Appendix A. Multicanonical sampling and the recovery of canonical averages

A.1 Premises and notation

The system has a finite number Ω of configurations x, each with an energy E(x). A level is a value of E taken by at least one configuration. There are M levels, and sums over E run over these. The density of states g(E) is the number of configurations in level E, and the microcanonical entropy is S(E) = k ln g(E), with k Boltzmann's constant. At temperature T, with β = 1/(kT), the partition function, the canonical average of an observable A(x) and the canonical probability of a level are

Z(β) = Σ_x exp(−βE(x)),
⟨A⟩_β = Σ_x A(x) exp(−βE(x))/Z(β),
P_β(E) = g(E) exp(−βE)/Z(β).   (A1)

A generalised ensemble is defined by a weight w(E) that is positive and finite on every level and is held fixed during sampling. It assigns the probabilities

π(x) = w(E(x))/Z_w,   Z_w = Σ_E g(E) w(E).   (A2)

Averages over π are written ⟨…⟩_w.

A.2 The flat histogram

The g(E) configurations of a level share one value of π, so the level has probability

P_w(E) = g(E) w(E)/Z_w.   (A3)

This is independent of E precisely when w is proportional to 1/g. A constant factor in w cancels from (A2), so we may set

w(E) = 1/g(E) = exp(−S(E)/k).   (A4)

Each level then contributes 1 to Z_w, giving Z_w = M and P_w(E) = 1/M. Equation (A4) is the multicanonical, or entropic, weight.

A.3 The Markov chain

From x, a configuration x′ is proposed with probability Q(x,x′). We require that Q(x,x′) = Q(x′,x) and that any configuration can be reached from any other by a sequence of proposals. Writing E and E′ for the two energies, we accept the move with probability a(x,x′) = min[1, w(E′)/w(E)]. After a rejection, x is counted again. For x′ ≠ x the transition probability is W(x,x′) = Q(x,x′) a(x,x′), and

π(x) W(x,x′) = Q(x,x′) min[w(E), w(E′)]/Z_w.

The right side is symmetric in x and x′, which establishes detailed balance: π(x) W(x,x′) = π(x′) W(x′,x). Summing over x and using Σ_x W(x′,x) = 1 gives Σ_x π(x) W(x,x′) = π(x′), so π is stationary.

Since w is positive, every proposal has a nonzero chance of acceptance, and the chain is irreducible. By the ergodic theorem for finite irreducible Markov chains, averages along the chain converge with probability one to averages over π, from any starting point. For the weight (A4) the acceptance probability is

a(x,x′) = min[1, g(E)/g(E′)].   (A5)

A move to a level with fewer configurations is thus accepted with certainty, and a move to one with more is accepted with probability exp(−[S(E′) − S(E)]/k).

A.4 Recovery of canonical averages

For any weight allowed in A.1, define the reweighting factor r(E) = exp(−βE)/w(E). The weight cancels in the product πr, so

⟨Ar⟩_w = Σ_x A(x) exp(−βE(x))/Z_w = [Z(β)/Z_w] ⟨A⟩_β.   (A6)

Setting A = 1 gives ⟨r⟩_w = Z(β)/Z_w. Dividing (A6) by this removes both normalisations:

⟨A⟩_β = ⟨A exp(−βE)/w⟩_w / ⟨exp(−βE)/w⟩_w.   (A7)

Flatness was not used, and β does not enter the sampling, so one ensemble serves for every temperature. At β = 0 we have Z = Ω and hence ⟨1/w⟩_w = Ω/Z_w. Eliminating Z_w gives the free energy F:

Z(β) = Ω ⟨exp(−βE)/w⟩_w / ⟨1/w⟩_w,   F = −kT ln Z(β).   (A8)

For N sampled configurations, with values Aₙ and rₙ, the estimator of (A7) is

Â = Σₙ Aₙrₙ / Σₙ rₙ.   (A9)

Its numerator and denominator, each divided by N, converge by the ergodic theorem, so Â converges to ⟨A⟩_β.

The same theorem supplies the weight when g is unknown. If H(E) counts the visits to level E in a run with a trial weight w, then H(E)/N tends to P_w(E). By (A3), N w(E)/H(E) tends to Z_w/g(E). Once all levels have been visited, w/H is therefore an estimate of the multicanonical weight, up to a constant factor, for use in a new run.

A.5 Statistical error for independent draws

In this section the N configurations are independent draws from π. With δA = A − ⟨A⟩_β, equation (A9) becomes

Â − ⟨A⟩_β = Σₙ rₙ δAₙ / Σₙ rₙ.

The terms of the numerator have mean zero, by (A6), and variance ⟨r² δA²⟩_w. The denominator divided by N tends to ⟨r⟩_w. By the central limit theorem and Slutsky's theorem, √N (Â − ⟨A⟩_β) tends in distribution to a normal variable of mean zero and variance σ² = ⟨r² δA²⟩_w/⟨r⟩_w². The asymptotic standard error is σ/√N.

Now put ρ = r/⟨r⟩_w, which equals P_β(E)/P_w(E) by (A1) and (A3). Equation (A6) states that ⟨ρB⟩_w = ⟨B⟩_β for any observable B. Taking B = ρ δA² gives

σ² = ⟨ρ δA²⟩_β.   (A10)

Canonical sampling at the target temperature has ρ = 1 and variance σ₀² = ⟨δA²⟩_β. The flat histogram has ρ = M P_β(E) ≤ M, so

σ² = M ⟨P_β(E) δA²⟩_β ≤ M σ₀².   (A11)

At any temperature, multicanonical sampling thus raises the asymptotic variance by at most the factor M.

For a rare level it lowers the variance. Let A be 1 on a level E* and 0 elsewhere, with canonical mean P = P_β(E*). Then δA is 1 − P on that level and −P on the others, and (A11) gives

σ²/P² = M [(1 − P)² + Σ′ P_β(E)²] ≤ 2M,   (A12)

where Σ′ omits E*. The bound holds because each of the two terms in the bracket is at most 1. The canonical counterpart, σ₀²/P² = (1 − P)/P, grows without limit as P tends to zero.

A.6 Multicanonical dynamics

Consider now a classical system with Cartesian coordinates qᵢ, momenta pᵢ, masses mᵢ and a smooth potential energy U(q). Let g(U) dU be the volume of configuration space with potential energy between U and U + dU. In a chosen window U₁ ≤ U ≤ U₂, where g is taken to be positive and smooth, the configurational entropy is S(U) = k ln[g(U)/g₀], with g₀ a constant that carries the units of g. Outside the window S is continued linearly, with the slopes at its ends. Both exp(−S/k) and exp(−βU) are assumed integrable over q.

For a thermostat temperature T₀ > 0, define the effective potential

U_eff(q) = T₀ S(U(q)).

Its Boltzmann factor at T₀ is exp(−U_eff/(kT₀)) = exp(−S/k), which is the required weight. With the physical forces fᵢ = −∂U/∂qᵢ, the chain rule gives the effective forces

φᵢ = −∂U_eff/∂qᵢ = [T₀/T(U)] fᵢ,   1/T(U) = dS/dU.   (A13)

All forces are multiplied by one common factor, which depends on the instantaneous potential energy.

Let these forces drive Langevin dynamics with friction rate γ > 0 and noise at temperature T₀. The phase-space density ψ obeys the Fokker–Planck equation

∂ψ/∂t = Σᵢ [−(pᵢ/mᵢ) ∂ψ/∂qᵢ − φᵢ ∂ψ/∂pᵢ + γ ∂/∂pᵢ (pᵢψ + mᵢkT₀ ∂ψ/∂pᵢ)].

Take ψ proportional to exp(−(K + U_eff)/(kT₀)), where K = Σᵢ pᵢ²/(2mᵢ). Its derivatives are ∂ψ/∂qᵢ = φᵢψ/(kT₀) and ∂ψ/∂pᵢ = −pᵢψ/(mᵢkT₀). The first two terms in the bracket then cancel, and the expression in the last parentheses vanishes, so ψ is stationary. We assume that the dynamics is ergodic, so that time averages equal averages over ψ.

Integrating out the momenta leaves a configurational density proportional to exp(−S/k). The density of U is therefore proportional to g(U) exp(−S(U)/k), which equals the constant g₀ throughout the window. The steps leading to (A7) carry over with integrals in place of sums, for observables A(q) and with r = exp(S(U)/k − βU). The momenta keep the Maxwell distribution at T₀, whatever the value of T(U).

A.7 Illustration: the 4 × 4 Ising lattice

Take 16 spins sᵢ = ±1 on a square lattice with periodic boundaries and no field. The energy is E = −J Σ sᵢsⱼ, summed over the 32 nearest-neighbour bonds, with J > 0. There are Ω = 2¹⁶ configurations, and one with b antiparallel bonds has E = J(2b − 32).

The configurations can be enumerated row by row. Define a 16 × 16 matrix Λ whose indices are the states of a row of four spins. Its element for two successive rows is y^ν, where ν counts the antiparallel bonds within the first row and between the two rows. The trace of Λ⁴ sums over all four rows and counts each bond once, so

Tr Λ⁴ = Σ_x y^b(x).

The coefficients of this polynomial are the counts g(E) in Table 1. Reversing the spins of one checkerboard sublattice changes the sign of every bond, so g(−E) = g(E). No configuration has E = ±28J, and there are M = 15 levels, each with multicanonical probability 1/15.

Table 1. Levels with E ≤ 0, with their canonical probabilities at kT = 1.5 J.

E/J | g(E) | S/k | P_β(E)
−32 | 2 | 0.693 | 0.913
−24 | 32 | 3.466 | 0.0706
−20 | 64 | 4.159 | 0.00981
−16 | 424 | 6.050 | 0.00451
−12 | 1728 | 7.455 | 0.00128
−8 | 6688 | 8.808 | 3.44 × 10⁻⁴
−4 | 13568 | 9.515 | 4.85 × 10⁻⁵
0 | 20524 | 9.929 | 5.09 × 10⁻⁶

Flipping one spin chosen uniformly at random meets both conditions on Q. A flip out of a ground state reaches E = −24J and, by (A5), is accepted with probability 1/16. The 2 × 16 configurations so reached make up that whole level. From each of them the return is proposed with probability 1/16 and accepted with certainty, so the fluxes between the two equally probable levels balance.

Table 2 follows from (A7), (A8) and (A11) with A = E and r = g(E) exp(−βE), the averages being evaluated as sums over the 15 levels.

Table 2. Energy and free energy per spin from the flat ensemble, the asymptotic standard error of the energy per spin for N = 1 × 10⁶ independent draws, and the variance relative to canonical sampling.

kT/J | ⟨E⟩_β/(16J) | F/(16J) | σ/(16J√N) | σ²/σ₀²
1.5 | -1.9506 | -2.0735 | 2.2 × 10⁻⁴ | 1.66
2 | -1.7554 | -2.1382 | 6.9 × 10⁻⁴ | 3.14
3 | -1.0171 | -2.4902 | 8.0 × 10⁻⁴ | 1.87
5 | -0.4561 | -3.6786 | 4.6 × 10⁻⁴ | 1.15

The variance ratios all lie below the bound M = 15. The first row can be checked without reweighting, since Z = exp(32βJ) Tr Λ⁴ at y = exp(−2βJ) and ⟨E⟩_β = −∂ ln Z/∂β. This route gives ⟨E⟩_β/(16J) = -1.9506 and F/(16J) = -2.0735, in agreement with the table.

At the same temperature, kT/J = 1.5, the level E = 0 has canonical probability P = 5.09 × 10⁻⁶. With N = 1 × 10⁶ independent canonical draws, the relative standard error of its estimate is 44%. With the same number of multicanonical draws, reweighted by (A9), equation (A12) gives 0.53%.

The canonical error climbs by orders of magnitude on cooling, as the level E = 0 becomes rare, while the multicanonical error stays below the bound √(2M/N) = 0.55% that follows from (A12). The figure shows both relative standard errors of P against kT/J, for N = 1 × 10⁶ independent draws. The curves cross at higher temperature, where the level is common enough for canonical sampling to give the smaller error.

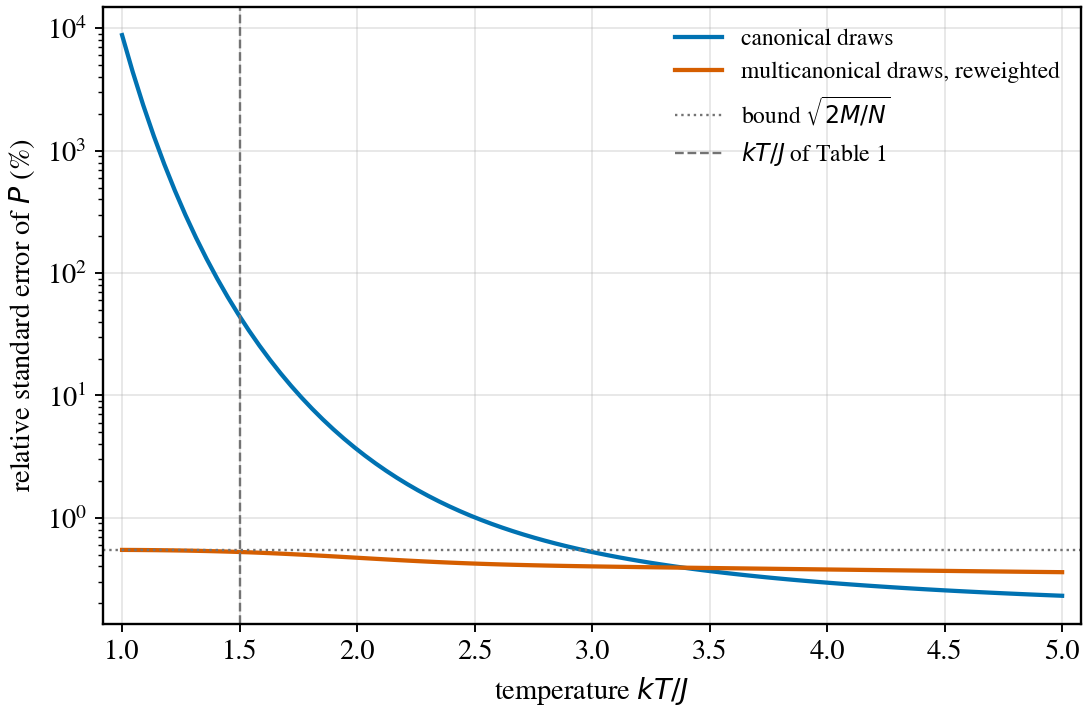

